# Oscillation threshold of an electronegative plasma source

I describe a remote plasma source as one uniform volume that holds electrons of density $n$ and F⁻ ions of density $m$. My premises are these:

- Singly charged positive ions of density $n+m$ keep the volume neutral.
- The neutral densities and the electron temperature are fixed, so the rate coefficients are positive constants.
- Electrons are created at the rate $S(n)=P(n)/\varepsilon$, where $P$ is the absorbed power per unit volume and $\varepsilon$ is a fixed energy cost per electron. $P$ is smooth and positive, and it follows $n$ without delay.
- Each electron is lost at the rate $a+bm$. The constant $a=a_w+k$ is the sum of a wall loss rate $a_w$ and the attachment rate $k$. The term $bm$ makes the electron loss of the model rise with the negative-ion density.
- Each negative ion is lost at the rate $g$. In Problems 1 to 4 this loss gives no electron back. Problem 5 adds the electrons freed by detachment.

With a dot for the time derivative, the balances are

$$\dot n=S(n)-n(a+bm),\qquad \dot m=kn-gm. \tag{1}$$

At a steady electron density $n_0>0$ I define the slope of the power coupling,

$$s=\left.\frac{d\ln S}{d\ln n}\right|_{n_0}=\left.\frac{d\ln P}{d\ln n}\right|_{n_0}.$$

I treat $n_0$ and $s$ as independent controls: the drive level sets the value of $P$ at $n_0$, and the tuning sets its slope. Small disturbances vary as $e^{\lambda t}$, so a positive real part of $\lambda$ means growth.

## Problem 1. Steady state and small disturbances

Find the steady state of (1) and the linear equations for the relative disturbances $v_1=\delta n/n_0$ and $v_2=\delta m/m_0$.

**Solution.** Setting both derivatives to zero, I get

$$m_0=\frac{kn_0}{g},\qquad S(n_0)=n_0(a+B),\qquad B\equiv bm_0=\frac{kbn_0}{g}. \tag{2}$$

$B$ is the part of the electron loss rate that is due to the negative ions. By the definition of $s$, the derivative $dS/dn$ at $n_0$ is $sS(n_0)/n_0=s(a+B)$. To first order,

$$\delta\dot n=(s-1)(a+B)\,\delta n-bn_0\,\delta m,\qquad \delta\dot m=k\,\delta n-g\,\delta m.$$

I divide the first equation by $n_0$ and the second by $m_0$, and use $kn_0/m_0=g$:

$$\begin{pmatrix}\dot v_1\\ \dot v_2\end{pmatrix}=J\begin{pmatrix}v_1\\ v_2\end{pmatrix},\qquad J=\begin{pmatrix}\gamma&-B\\ g&-g\end{pmatrix},\qquad \gamma=(s-1)(a+B). \tag{3}$$

With the ions held fixed, an electron disturbance changes at the rate $\gamma$, and it grows if $s>1$. The ion disturbance relaxes toward the electron disturbance at the rate $g$ and acts back on it with strength $B$.

## Problem 2. Threshold and frequency

Raise $s$ at fixed $n_0$. Where does the steady state lose stability, and under what condition does it do so by oscillating?

**Solution.** The eigenvalues obey $\lambda^2-T\lambda+\Delta=0$, with trace and determinant

$$T=\gamma-g,\qquad \Delta=g(B-\gamma). \tag{4}$$

Their sum is $T$ and their product is $\Delta$. Both therefore have negative real parts when $T<0$ and $\Delta>0$, that is, when $\gamma$ is below both $g$ and $B$. Since $\gamma$ rises with $s$, the smaller of $g$ and $B$ decides how stability is lost.

*Case $B>g$.* The trace vanishes first, while the determinant is still positive. The eigenvalues there are $\pm i\omega$ with $\omega^2=\Delta$. I call this slope $s_H$, the Hopf threshold:

$$\boxed{(s_H-1)(a+bm_0)=g,\qquad \omega=\sqrt{g\,(bm_0-g)},\qquad bm_0>g.} \tag{5}$$

Near $s_H$ the eigenvalues form a complex pair with real part $T/2$. They cross the imaginary axis at the nonzero speed

$$\frac{d\,\mathrm{Re}\,\lambda}{ds}=\frac{a+B}{2},$$

so a damped oscillation turns into a growing one. The inequalities $0<g<B<a+B$ also give $1<s_H<2$. The absorbed power has to rise faster than linearly with $n$ for this to happen.

*Case $B<g$.* The determinant vanishes first, at $\gamma=B$, where the eigenvalues are $0$ and $B-g<0$. Beyond this point $\Delta<0$, so one real eigenvalue is positive and a disturbance grows without oscillating. I call this the static threshold $s_S$. No slope gives an imaginary pair in this case, because $T=0$ implies $\Delta=g(B-g)<0$.

At $B=g$ the two thresholds coincide, and both eigenvalues vanish there.

## Problem 3. The mode at threshold

Find the relative amplitude and phase of the ion and electron disturbances at $s_H$.

**Solution.** I insert $\lambda=i\omega$ in the second row of (3):

$$\frac{v_2}{v_1}=\frac{g}{g+i\omega}.$$

Equation (5) gives $g^2+\omega^2=gB$. The ions therefore lag the electrons by an angle $\varphi$ with

$$\tan\varphi=\frac{\omega}{g},\qquad \left|\frac{v_2}{v_1}\right|=\cos\varphi=\sqrt{\frac{g}{B}}.$$

The feedback term in the first row becomes $-Bv_2=-(g-i\omega)v_1$. Its part in phase with $v_1$ cancels the growth term $\gamma v_1=gv_1$. The remaining part, $i\omega v_1$, makes the disturbance oscillate. As $B$ falls toward $g$, the lag and the frequency go to zero together.

## Problem 4. The oscillation just beyond threshold

Find the leading nonlinear term in the equation for the amplitude. Does a small stable cycle form if the coupling is a power law, $S=S(n_0)(n/n_0)^s$?

**Solution.** I define $u=\ln(n/n_0)$, $h(u)=S/n-a$ and $\kappa=kbn_0$. Then (1) reads

$$\dot u=h(u)-bm,\qquad b\dot m=\kappa e^u-gbm.$$

I differentiate the first equation, insert the second, and eliminate $bm=h-\dot u$. With a prime for $d/du$,

$$\ddot u+(g-h')\,\dot u+\kappa e^u-gh=0. \tag{6}$$

Let $h_j$ be the $j$-th derivative of $h$ at $u=0$. Then $h_1=\gamma$, so that $T=h_1-g$ and $\Delta=\kappa-gh_1$. Expanding (6) gives

$$\ddot u+\Delta u+\eta u^2+\dots=\left(T+h_2u+\tfrac12h_3u^2+\dots\right)\dot u,\qquad \eta=\tfrac12(\kappa-gh_2).$$

I take a small amplitude $R$, count $T$ as being of order $R^2$, and evaluate the other coefficients at threshold. The first-order solution is $u_1=R\cos\psi$ with $\dot\psi=\omega$. The second-order part obeys $\ddot u_2+\omega^2u_2=-\eta u_1^2+h_2u_1\dot u_1$, which is solved by

$$u_2=R^2\left(-\frac{\eta}{2\omega^2}+\frac{\eta}{6\omega^2}\cos2\psi+\frac{h_2}{6\omega}\sin2\psi\right).$$

Next I define $E$ as $\dot u^2/2$ plus the integral of the restoring term $\kappa e^u-gh$ from $0$ to $u$. To leading order $E=\omega^2R^2/2$. Multiplying the equation of motion by $\dot u$ gives

$$\dot E=\left(T+h_2u+\tfrac12h_3u^2+\dots\right)\dot u^2.$$

I need three averages over a period, each to leading order. Two follow from $u_1$ alone: $\langle\dot u^2\rangle=\omega^2R^2/2$ and $\langle u^2\dot u^2\rangle=\omega^2R^4/8$. In the third the $R^3$ term averages to zero, which leaves

$$\langle u\dot u^2\rangle=\langle u_2\dot u_1^2\rangle+2\langle u_1\dot u_1\dot u_2\rangle=\left(-\frac{7}{24}+\frac16\right)\eta R^4=-\frac{\eta R^4}{8}.$$

Setting $\langle\dot E\rangle=\omega^2R\dot R$, I obtain

$$\dot R=\frac T2R-\frac C8R^3,\qquad C=\frac12\left[\frac{h_2(\kappa-gh_2)}{\omega^2}-h_3\right]. \tag{7}$$

The equations are smooth and the eigenvalues cross at nonzero speed, so the Hopf theorem applies when $C\ne0$. For $C>0$ a stable cycle with $R^2=4T/C$ grows out of the steady state on the side $T>0$. For $C<0$ an unstable cycle surrounds the steady state on the side $T<0$.

For the power law, $h=(a+B)e^{(s-1)u}-a$. With $\sigma=s_H-1$, the derivatives at threshold are $h_1=g$, $h_2=\sigma g$ and $h_3=\sigma^2g$. Using $\kappa=gB$ and (5), I find

$$C=\frac{\sigma(1-\sigma)\,gB}{2(B-g)},\qquad R^2=\frac{8(B-g)}{\sigma^2(1-\sigma)B}\,(s-s_H).$$

Problem 2 showed that $0<\sigma<1$. Hence $C>0$, and a stable oscillation starts at $s_H$ with an amplitude that grows as $\sqrt{s-s_H}$.

## Problem 5. Detachment that returns the electron

Split the ion loss as $g=r+d$. The rate $d$ is detachment, which frees an electron, and $r$ is a loss that frees none. How do the results change?

**Solution.** The ion balance stays as it is, and the electron balance gains a term:

$$\dot n=S(n)-n(a+bm)+dm.$$

The expressions for $m_0$ and $B$ in (2) still hold. I define the return rate per electron, $D$, and the steady production rate per electron, $\Lambda$:

$$D=\frac{dm_0}{n_0}=\frac{kd}{g},\qquad \Lambda=\frac{S(n_0)}{n_0}=a+B-D.$$

$\Lambda$ is positive because $D<k<a$. Now $dS/dn=s\Lambda$ at $n_0$, and the steps of Problem 1 give

$$J=\begin{pmatrix}(s-1)\Lambda-D&D-B\\ g&-g\end{pmatrix},$$

$$T=(s-1)\Lambda-D-g,\qquad \Delta=g\,[B-(s-1)\Lambda]. \tag{8}$$

The trace and the determinant vanish, respectively, at

$$s_H=1+\frac{g+D}{\Lambda},\qquad s_S=1+\frac{B}{\Lambda}. \tag{9}$$

The Hopf threshold comes first if $B>g+D$, and its frequency follows from

$$\omega^2=g\,(B-g-D)=k\,(bn_0-d)-g^2. \tag{10}$$

For $d=0$ these results reduce to (5). At fixed $k$, $r$ and $n_0$, detachment lowers $\omega^2$ in two ways. It raises $g$, and it weakens the feedback from $bn_0$ to $bn_0-d$.

I call detachment *fast* when $d\ge bn_0$, which is the same as $D\ge B$. An added negative ion then frees at least as many electrons per unit time as it removes. The discriminant of the eigenvalue equation is

$$T^2-4\Delta=(J_{11}+g)^2+4g\,(D-B),$$

and it cannot be negative for $D\ge B$. With fast detachment the eigenvalues are real at every slope $s$.

For $d<bn_0$ I can carry over Problem 4 by redefining

$$u=\ln\frac{bn-d}{bn_0-d},\qquad h=\frac{b\,(S-an)}{bn-d},\qquad \kappa=k\,(bn_0-d).$$

Again $\dot u=h-bm$, and now $b\dot m=kd+\kappa e^u-gbm$. Equation (6) gains the constant $kd$ on its left side. The constant terms cancel in the steady state, so (7) keeps its form, with $h_1=J_{11}$.

For the power law I set $p=1-d/(bn_0)$ and $z=n/n_0=1-p+pe^u$. Then $h=(\Lambda z^s-az)\,e^{-u}/p$. I differentiate and use $h_1=g$ at threshold:

$$h_2=p\,s(s-1)\Lambda-g,\qquad h_3=p^2s(s-1)(s-2)\Lambda+g. \tag{11}$$

To leading order the amplitude of $\delta n/n_0$ is $pR$.

## Problem 6. An F₂ and Ar source: where a Hopf threshold exists

A model source for chamber cleaning holds fluorine in an argon buffer, with $[\mathrm F_2]+\tfrac12[\mathrm F]=N_0$. Take $N_0$ = 10¹⁵ cm⁻³ and a prescribed dissociated fraction $x$, with $0\le x<1$. At each $x$ the drive is set to give $n_0$ = 10¹¹ cm⁻³. Argon enters through $S$, $a_w$, $b$ and $r$. The following values are assumed parameters of the model:

- attachment, $e+\mathrm F_2\to\mathrm F+\mathrm F^-$, with coefficient $K_a$ = 10⁻⁹ cm³/s;
- detachment, $\mathrm F^-+\mathrm F\to\mathrm F_2+e$, with coefficient $K_d$ = 10⁻¹⁰ cm³/s;
- $b$ = 10⁻⁶ cm³/s, $a_w$ = 10⁵ s⁻¹ and $r$ = 10⁴ s⁻¹.

For which $x$ does a Hopf threshold exist?

**Solution.** The neutral densities are $[\mathrm F_2]=(1-x)N_0$ and $[\mathrm F]=2xN_0$. Therefore

$$k=k_0(1-x),\qquad d=d_0x,\qquad k_0=K_aN_0,\qquad d_0=2K_dN_0.$$

I get $k_0$ = 1.00 × 10⁶ s⁻¹, $d_0$ = 2.00 × 10⁵ s⁻¹ and $bn_0$ = 1.00 × 10⁵ s⁻¹. Detachment is fast from $x_f=bn_0/d_0$ = 0.500 upward.

Equation (10) becomes

$$\omega^2=k_0(1-x)(bn_0-d_0x)-(r+d_0x)^2.$$

This expression is positive at $x=0$. Up to $x_f$ it decreases, because both factors of the first term fall while $g$ rises. From $x_f$ on it is negative. It thus has a single zero $x_c$ in the allowed range, the smaller root of

$$d_0(k_0-d_0)\,x^2-\left[k_0(d_0+bn_0)+2rd_0\right]x+k_0bn_0-r^2=0.$$

The root is $x_c$ = 0.423, and the model has a Hopf threshold for $x<x_c$. Equations (9) and (10) give the first threshold met as $s$ rises:

| $x$ | $g$ (s⁻¹) | $B$ (s⁻¹) | $D$ (s⁻¹) | First threshold | Slope there | $\omega/2\pi$ (kHz) |
|---|---|---|---|---|---|---|
| 0.1 | 30000 | 3.00 × 10⁶ | 6.00 × 10⁵ | Hopf | 1.19 | 42.4 |
| 0.3 | 70000 | 1.00 × 10⁶ | 6.00 × 10⁵ | Hopf | 1.56 | 24.2 |
| 0.6 | 1.30 × 10⁵ | 3.08 × 10⁵ | 3.69 × 10⁵ | static | 1.70 | none |
| 0.9 | 1.90 × 10⁵ | 5.26 × 10⁴ | 9.47 × 10⁴ | static | 1.33 | none |

In the third row $B>g$ but $B<g+D$, so it is the returned electrons that remove the Hopf threshold. In the fourth row even the weaker condition $B>g$ fails.

## Problem 7. The same source at a fixed coupling slope

Assume a power-law coupling with $s$ = 1.4. Find the range of $x$ in which the steady state is stable, describe the oscillation at its edge, and find the behaviour under fast detachment.

**Solution.** With $a=a_w+k$ I have $g\Lambda=ga_w+k(r+bn_0)$, which is linear in $x$. Equation (8) gives

$$gT=(s-1)\,g\Lambda-g^2-kd,\qquad \Delta=kbn_0-(s-1)\,g\Lambda.$$

The first expression is quadratic in $x$ and the second is linear. With my parameters each is positive at $x=0$ and negative at $x=1$, so each has one zero in between. The trace vanishes at $x_H$ = 0.216 and the determinant at $x_S$ = 0.869. The steady state is stable for $x_H<x<x_S$.

The slopes $s_H$ and $s_S$ of (9) are plotted against $x$ for the parameters of Problem 6, with $n_0$ held at 10¹¹ cm⁻³; the steady state is stable below both curves. They cross at $x_c$ = 0.423, before detachment becomes fast at $x_f$, and to the right of the crossing the static threshold comes first and $s_H$ no longer marks a Hopf threshold. The horizontal line $s$ = 1.4 enters the stable region through $s_H$ at $x_H$ and leaves it through $s_S$ at $x_S$.

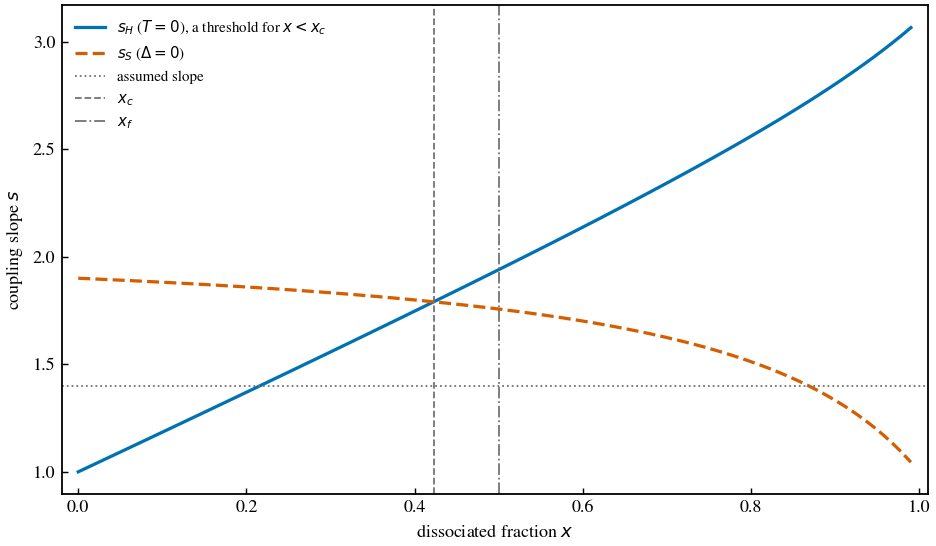

At the lower edge $x_H<x_c$, so this is a Hopf point. Equation (10) gives $\omega/2\pi$ = 32.5 kHz. Equations (7) and (11) give $C$ = 1.76 × 10⁵ s⁻¹, which is positive, so a stable cycle forms just below $x_H$. There $T\simeq|dT/dx|\,(x_H-x)$, and to leading order the relative amplitude of the electron density is

$$pR=A\sqrt{x_H-x},\qquad A=2p\sqrt{\frac{|dT/dx|}{C}}.$$

Evaluating at $x_H$, I find $A$ = 4.87.

The upper edge has $x_S>x_f$ and lies in the range of fast detachment, where the eigenvalues $\lambda=\tfrac12\left(T\pm\sqrt{T^2-4\Delta}\right)$ are real. At $x$ = 0.6 both are negative, and disturbances decay at the rates 6.70 × 10⁴ s⁻¹ and 2.57 × 10⁵ s⁻¹. At $x$ = 0.9 the assumed slope exceeds $s_S$ = 1.33, and one mode grows at the rate 8690 s⁻¹ without oscillating.

With fast F⁻ detachment, the model F₂ and Ar source therefore has no Hopf threshold at any coupling slope. Its steady state is stable for $s<1+B/\Lambda$ and loses stability through a real eigenvalue above that slope.